# Critical charge of a restored node: limits and scaling

A struck SRAM node is modelled as a capacitance $C$ pulled back by a constant resistance $R$. Let $V\ge 0$ be the size of its excursion from the restored level, with $V(0)=0$. The pulse carries total charge $Q$:

$$C\frac{dV}{dt}+\frac{V}{R}=\frac{Q}{\tau}e^{-t/\tau}.$$

The critical charge $Q_c$ is the $Q$ whose peak excursion equals the tolerated value $V_m$.

## 1. Dimensions

**Predict:** how many dimensionless groups do $Q_c, C, R, \tau, V_m$ form?

Charge, voltage and time are three independent dimensions, so five quantities leave two groups:

$$\frac{Q_c}{CV_m}=g(r),\qquad r=\frac{\tau}{RC}.$$

Since $r$ does not contain $V_m$, $Q_c$ is proportional to $V_m$ at every size, without corrections.

## 2. The function $g$

With $s=t/RC$ and $r\neq1$, the solution is

$$V=\frac{Q}{C}\,\frac{e^{-s/r}-e^{-s}}{r-1}.$$

**Predict:** when does it peak?

Setting $dV/ds=0$ gives $e^{-s/r}=r\,e^{-s}$, hence $s_p=r\ln r/(r-1)$. The numerator is then $(r-1)e^{-s_p}$, so $V_{\text{peak}}=(Q/C)e^{-s_p}$ and

$$\boxed{Q_c=CV_m\,r^{\,r/(r-1)}}$$

At $r=1$ the limit $s_p\to1$ gives $g=e$.

## 3. Both ends

**Short pulse, $r\to0$.** Here $s_p=r\ln(1/r)+O(r^2\ln(1/r))$. Expanding $g=e^{s_p}$ gives

$$g=1+r\ln(1/r)+O(r^2\ln^2 r).$$

**Predict:** must the long-pulse end be expanded afresh?

No: the boxed formula obeys $g(r)=r\,g(1/r)$. Therefore, for $r\to\infty$,

$$g=r+\ln r+O(\ln^2 r/r).$$

Varying one parameter with the others fixed gives:

| Regime | Leading $Q_c$ | First correction |
|---|---|---|
| small $\tau$, large $R$ or large $C$ | $CV_m$ | $+\,(V_m\tau/R)\ln(RC/\tau)$ |
| large $\tau$, small $R$ or small $C$ | $V_m\tau/R$ | $+\,CV_m\ln(\tau/RC)$ |

Each limit's leading term sets the scale of the other limit's correction.

## 4. Crossover

**Predict:** where do the leading terms meet, and what is $Q_c$ there?

They meet at $\tau=RC$, where $Q_c=e\,CV_m$, a factor $e$ above both. The local power of $\tau$ is

$$n=\frac{d\ln g}{d\ln r}=\frac{r(r-1-\ln r)}{(r-1)^2},$$

which tends to 0 for short pulses, 1/2 at the crossover and 1 for long pulses. The local powers of $R$ and $C$ are $-n$ and $1-n$.

The full curve lies above both leading terms and bends gradually from one to the other, with its largest ratio to the higher of them at the crossover. Plotted is $Q_c/(CV_m)$ against $r=\tau/RC$ on logarithmic axes, so the same curves hold for any fixed $C$, $R$ and $V_m$.

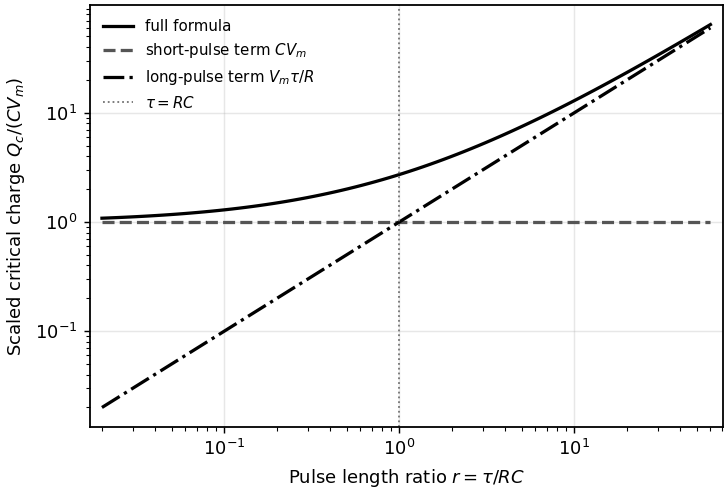

## 5. Numbers

Take $C=$ 1 fF, $R=$ 10 kΩ, $\tau=$ 5 ps and an assumed $V_m=$ 0.4 V. Then $RC=$ 10 ps and $r=$ 0.500.

**Predict:** which side of the crossover is this?

Since $r<1$, it is the short-pulse side. Changing one parameter alone reaches the crossover at $\tau=$ 10 ps, $R=$ 5 kΩ or $C=$ 0.500 fF.

| Estimate | $Q_c$ (fC) |
|---|---|
| $CV_m$ | 0.400 |
| $CV_m[1+r\ln(1/r)]$ | 0.539 |
| $V_m\tau/R$ | 0.200 |
| Full formula | 0.800 |

The peak comes at 6.93 ps. The full result is 2 times $CV_m$, and the first correction does not close the gap. The local powers are 0.386 in $\tau$, −0.386 in $R$ and 0.614 in $C$: at this point a small fractional increase in $C$ raises $Q_c$ more than the same fractional increase in $\tau$.